# Hydrogen escape from under a curling film: limits and scaling

## Model and conventions

A release layer of thickness $h$ is etched sideways from under a film. Let $x\ge 0$ be the distance behind the etch front, measured towards the bath. The film curls away from the substrate with radius of curvature $R_c$, and the liquid-filled gap is

$$g(x)=h+\frac{x^2}{2R_c},\qquad 0\le x\le L ,$$

where $L$ is the undercut length and $x=L$ is the mouth. The premises are:

1. The front moves at speed $v$, and the gap profile travels with it.
2. Film and substrate are impermeable to the gas. The slope $g'(x)=x/R_c$ is small, and the dissolved-gas concentration $c$ is uniform across each section of the gap.
3. The layer has $N$ formula units per volume, each of which releases $q$ gas molecules into solution at the front.
4. The stirred bath holds $c=0$ at the mouth.
5. Escape without bubbles means $c\le c_s$ everywhere, with $c_s$ the solubility at the pressure of the liquid.
6. Storage of gas in the gap is small compared with production. This premise is tested below.

In the frame of the front the gap is stationary, so the liquid volume between the front and any section is constant. If dissolution leaves the total volume unchanged apart from the solid volume that fresh liquid replaces, no net liquid flow crosses a section in this frame. Gas then crosses it by diffusion, and the flux per unit length of front equals the production:

$$-D\,g(x)\,\frac{dc}{dx}=qNvh .$$

The right side is positive, so $c$ falls towards the mouth and its maximum lies at the front. Integration from $0$ to $L$ gives

$$c(0)=\frac{qNvh}{D}\int_0^L\frac{dx}{h+x^2/(2R_c)}=\frac{qNv\lambda}{D}\arctan\frac{L}{\lambda},\qquad \lambda=\sqrt{2R_ch}.$$

The length $\lambda$ is the distance at which the gap has doubled. Setting $c(0)=c_s$ yields the speed limit

$$v_{\max}(L)=\frac{Dc_s}{qN\lambda\,\arctan(L/\lambda)} .$$

For $L\gg\lambda$ the arctangent tends to $\pi/2$, and the limit tends to a value independent of length:

$$\boxed{v_\infty=\frac{2Dc_s}{\pi qN\lambda}=\frac{Dc_s}{\pi qN}\sqrt{\frac{2}{R_ch}}}$$

Since $\arctan 1=\pi/4$, half of the diffusion resistance behind $v_\infty$ lies within $x=\lambda$.

## Dimensional analysis

The seven quantities $v$, $D$, $c_s$, $qN$, $h$, $R_c$ and $L$ involve three dimensions: length, time and number of gas molecules. They form four independent groups, for which one may take

$$U=\frac{qNv\lambda}{Dc_s},\qquad s=\frac{L}{\lambda},\qquad \frac{h}{R_c},\qquad \frac{c_s}{qN}.$$

Dimensional analysis alone permits $U$ to depend on the other three. The transport equation removes two of them. With $x=\lambda\xi$ and $c=c_sC$ it becomes

$$\frac{dC}{d\xi}=-\frac{U}{1+\xi^2},\qquad C(s)=0 ,$$

and the condition $C(0)=1$ gives

$$U_{\max}=\frac{1}{\arctan s}.$$

Within the premises, $h$ and $R_c$ therefore enter through their product, and the material constants enter through $Dc_s/(qN)$, which has the dimension of a diffusivity.

## Short and long undercuts

**Short undercut, $s\ll1$.** From $\arctan s=s-s^3/3+\dots$,

$$v_{\max}=\frac{Dc_s}{qNL}\left(1+\frac{L^2}{6R_ch}+\dots\right).$$

The leading term is the limit for a flat gap. It contains no $h$, because production and the cross-section for diffusion are both proportional to $h$. Curvature enters through the correction and raises the limit.

**Long undercut, $s\gg1$.** From $\arctan s=\pi/2-\arctan(1/s)$,

$$v_{\max}=v_\infty\left(1+\frac{2}{\pi}\frac{\sqrt{2R_ch}}{L}+\dots\right).$$

The correction is positive because a finite film lacks the resistance that an infinite one has beyond $x=L$.

**Crossover.** The two leading terms are equal at $s=\pi/2$. Expressed in each geometric parameter with the others fixed, the crossover lies at

$$L_\times=\frac{\pi}{2}\sqrt{2R_ch},\qquad R_\times=\frac{2L^2}{\pi^2h},\qquad h_\times=\frac{2L^2}{\pi^2R_c}.$$

Small $R_c$ or small $h$ leads to the long regime, and large $R_c$ or large $h$ to the short one. Since $\arctan s<s$ and $\arctan s<\pi/2$, both leading terms lie below $v_{\max}$, so a speed below either of them satisfies the solubility condition. At the crossover $v_{\max}$ exceeds their common value by the factor 1.56.

The table compares $U_{\max}$ with the two expansions, each including its first correction.

| $s$ | $1/\arctan s$ | $1/s+s/3$ | $(2/\pi)[1+2/(\pi s)]$ |
|---|---|---|---|
| 1/3 | 3.11 | 3.11 | 1.85 |
| 1 | 1.27 | 1.33 | 1.04 |
| 3 | 0.801 | 1.33 | 0.772 |
| 10 | 0.680 | 3.43 | 0.677 |

The passage between the power laws is described by local exponents. Differentiating $\ln v_{\max}=-\ln\lambda-\ln\arctan(L/\lambda)+\text{const}$ gives

$$\frac{\partial\ln v_{\max}}{\partial\ln R_c}=\frac{\partial\ln v_{\max}}{\partial\ln h}=-\frac12+\frac{s}{2(1+s^2)\arctan s},$$

$$\frac{\partial\ln v_{\max}}{\partial\ln L}=-\frac{s}{(1+s^2)\arctan s}.$$

The first runs from $0$ at small $s$ to $-1/2$ at large $s$. The second runs from $-1$ to $0$.

## Shortest bubble-free time

If the front follows the limit at every length, $dL/dt=v_{\max}(L)$. Integration from zero undercut gives

$$t=\frac{qN\lambda^2}{Dc_s}\left[s\arctan s-\tfrac12\ln(1+s^2)\right].$$

The bracket is $s^2/2-s^4/12+\dots$ for small $s$, and $\pi s/2-\ln s-1+\dots$ for large $s$. The undercut thus starts as $L\propto\sqrt t$ and approaches linear growth. 

## Solubility, bath loading and liquid flow

**Gas already in the bath.** If the bath holds a concentration $c_b<c_s$, integration across the gap gives $c(0)-c_b$ in place of $c(0)$. Therefore

$$v_{\max}\rightarrow v_{\max}\left(1-\frac{c_b}{c_s}\right).$$

For $c_b\ll c_s$ this is a small linear reduction. As $c_b\to c_s$ the limit goes to zero, and at $c_b=c_s/2$ it is halved.

**Volume change on dissolution.** Let each volume of dissolved solid produce a net liquid volume $\beta>0$ that flows towards the mouth in the frame of the front. The flux balance becomes

$$-Dg\frac{dc}{dx}+\beta vhc=qNvh .$$

With $y(x)=\int_x^L dx'/g(x')$ and $c=0$ at the mouth, the solution is

$$c=\frac{qN}{\beta}\left[1-e^{-\beta vhy/D}\right].$$

Imposing $c(0)=c_s$ and writing $\varepsilon=\beta c_s/(qN)<1$ gives

$$v=v_{\max}\,\frac{-\ln(1-\varepsilon)}{\varepsilon}=v_{\max}\left(1+\frac{\varepsilon}{2}+\dots\right).$$

The outflow carries gas away and raises the limit. 

**Storage.** At given $v$, exchanging the order of integration gives the amount of gas stored per length of front:

$$S=\frac{qNvh}{D}K(L),\qquad K(L)=\int_0^L\frac{V(x)}{g(x)}dx,\qquad V(x)=hx+\frac{x^3}{6R_c}.$$

At constant speed, the rate of storage divided by production is

$$\frac{v}{D}\frac{V(L)}{g(L)}=\frac{vL}{D}\,\frac{1+s^2/3}{1+s^2}\le\frac{vL}{D}.$$

If the speed instead follows $v_{\max}(L)$, its decrease adds a term of opposite sign. Because $V/g\le x$, one has $K\le L^2/2$, and the magnitude of this term is at most

$$\frac{vL}{D}\,\frac{s}{2(1+s^2)\arctan s}\le\frac{vL}{2D}.$$

The last step uses $\arctan s\ge s/(1+s^2)$. In both cases the quasi-steady premise is met when $vL/D\ll1$. Setting $v_\infty L/D=1$ locates the corresponding crossover at

$$L_{\rm st}=\frac{\pi qN\lambda}{2c_s}.$$

## The gas yield

For a model AlGaAs layer, let M stand for Al or Ga. The assumed route to dissolved products is

$$\mathrm{MAs+3HF+3H_2O\rightarrow MF_3+H_3AsO_3+3H_2}.$$

Arsenic passes from oxidation number $-3$ to $+3$, and the six electrons reduce six protons. Hence $q=3$.

Suppose instead that a fraction $f$ of the formula units follows this route and the rest follows $\mathrm{MAs+3HF\rightarrow MF_3+AsH_3}$. Two gases then share the gap. Let $D_A$ and $c_A$ be the diffusivity and solubility of $\mathrm{AsH_3}$, with both solubilities taken at the liquid pressure. Under Henry's law, with solvent vapour pressure omitted and independent diffusion, the bubble-free condition is that the two values of concentration divided by solubility sum to at most one. For a long undercut this gives

$$v_\infty(f)=\frac{2Dc_s}{\pi N\lambda\,[\,r+(3-r)f\,]},\qquad r=\frac{Dc_s}{D_Ac_A}.$$

The two gases contribute equally at $f_\times=r/(3+r)$. The leading corrections at the two ends are

$$\frac{v_\infty(f)}{v_\infty(0)}=1-\frac{3-r}{r}f+\dots,\qquad \frac{v_\infty(f)}{v_\infty(1)}=1+\left(1-\frac r3\right)(1-f)+\dots$$

At $f=1$ the hydrogen limit with $q=3$ is recovered.

## Reaction speed and chilling

Let the surface reaction drive the front at an intrinsic speed $v_r$, independent of the dissolved gas and of the undercut length. For a long undercut define

$$\Gamma=\frac{v_r}{v_\infty}=\frac{\pi qNv_r}{2Dc_s}\sqrt{2R_ch}.$$

The etch is bubble-free if $\Gamma\le1$. This is sufficient at every length, since $v_{\max}(L)>v_\infty$. The thickness at which $\Gamma=1$ is

$$h_c=\frac{2}{R_c}\left(\frac{Dc_s}{\pi qNv_r}\right)^2=\frac{h}{\Gamma^2}.$$

To describe chilling, take $v_r\propto e^{-E_r/k_BT}$ and $Dc_s\propto e^{-E_p/k_BT}$, with $h$, $R_c$, $q$ and $N$ fixed. For $\Delta E=E_r-E_p>0$, cooling lowers $v_r$ by a larger factor than it lowers $v_\infty$, so $\Gamma$ falls. If $\Gamma$ is known at a temperature $T$, the crossover $\Gamma=1$ lies at

$$\frac1{T_c}=\frac1T+\frac{k_B}{\Delta E}\ln\Gamma .$$

For $k_BT|\ln\Gamma|\ll\Delta E$ the leading shift is

$$T_c-T=-\frac{k_BT^2}{\Delta E}\ln\Gamma+\dots$$

## Numbers for a chilled release etch

Consider a model high-aluminium AlGaAs release layer with $h=$ 10 nm, in HF solution at 278 K, under a film with $R_c=$ 1 cm and undercut length $L=$ 0.5 mm. The assumed transport parameters at this temperature are $D=$ 3 × 10⁻⁵ cm²/s and $c_s=$ 5 × 10¹⁷ cm⁻³. The formula-unit density is assumed to be $N=$ 2.2 × 10²² cm⁻³, and the gas yield is assumed to be $q=$ 3, the value for the hydrogen route. The intrinsic speed is assumed to be $v_r=$ 0.5 nm/s, with assumed activation energies $E_r=$ 0.45 eV and $E_p=$ 0.15 eV. All results below belong to this model.

| Quantity | Value |
|---|---|
| gap-doubling length $\lambda$ | 14.1 µm |
| scaled undercut $s$ | 35.4 |
| infinite-length limit $v_\infty$ | 1.02 nm/s |
| limit at the given length, $v_{\max}(L)$ | 1.04 nm/s |
| flat-gap limit at the same length | 0.0455 nm/s |
| local exponent in $R_c$ or $h$ | −0.491 |
| crossover length $L_\times$ | 22.2 µm |
| crossover radius $R_\times$ | 507 cm |
| crossover thickness $h_\times$ | 5070 nm |
| shortest bubble-free time to reach $L$ | 4.49 × 10⁵ s |

The undercut exceeds $L_\times$, so the long regime applies. Curling raises the limit above that of a flat gap by the factor 22.9. The first finite-length correction, $2/(\pi s)$, is 1.80 percent.

Undercut length $L$ is varied in the figure, which shows $v_{\max}(L)$ and its two leading terms for $h=$ 10 nm and $R_c=$ 1 cm, with the transport parameters, $N$ and $q$ held at the values above. The full limit follows the flat-gap line at short undercuts and levels off towards $v_\infty$ at long ones. The two leading terms cross at $L_\times=$ 22.2 µm, where the full limit lies visibly above both.

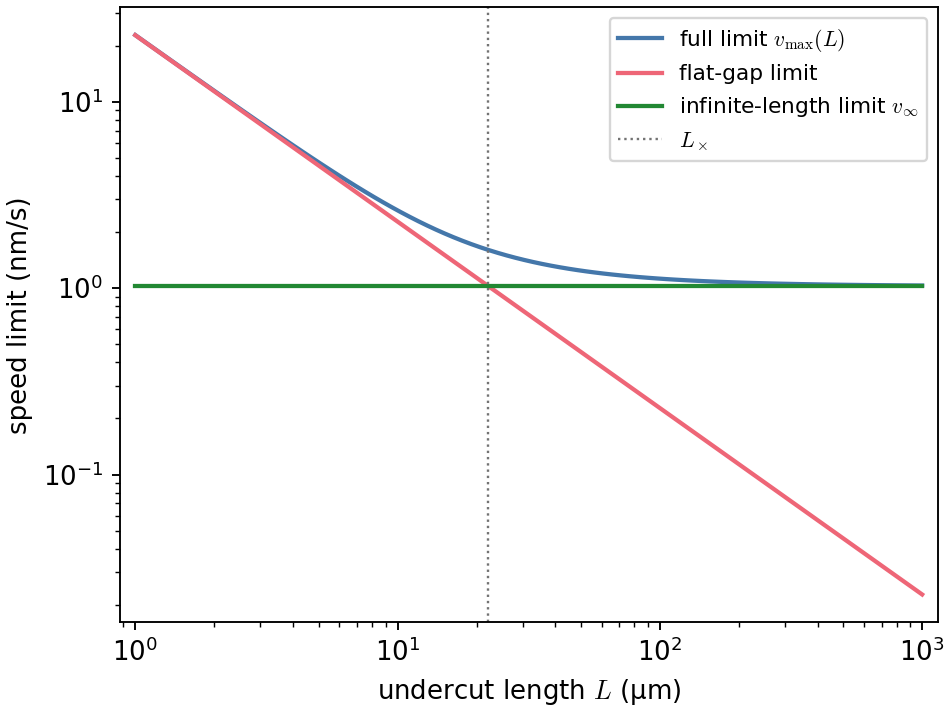

The premises can be checked with the same parameters. The largest slope is $L/R_c=$ 0.0500. The storage bound $v_{\max}L/D$ is 1.74 × 10⁻⁴, and $v_{\max}g(L)/D$, which compares wall motion with diffusion across the widest section, is 4.34 × 10⁻⁶. For $\beta=1$ the relative correction from liquid outflow is $c_s/(2qN)=$ 3.79 × 10⁻⁶. The storage crossover $L_{\rm st}$ would lie at 293 cm. This exceeds $R_c$, so with growing $L$ the slope reaches one before the storage crossover is reached.

The speed ratio is $\Gamma=$ 0.489, and the chilled etch is bubble-free. At the same temperature and curvature, $\Gamma=1$ is reached at a layer thickness of 41.9 nm. At the original thickness it is reached on warming to $T_c=$ 295 K, while the leading shift formula gives 294 K. Below $T_c$ the model etch meets the solubility condition at every undercut length covered by the premises. Above $T_c$ it violates the condition once the undercut is long enough for $v_{\max}(L)$ to fall below $v_r$.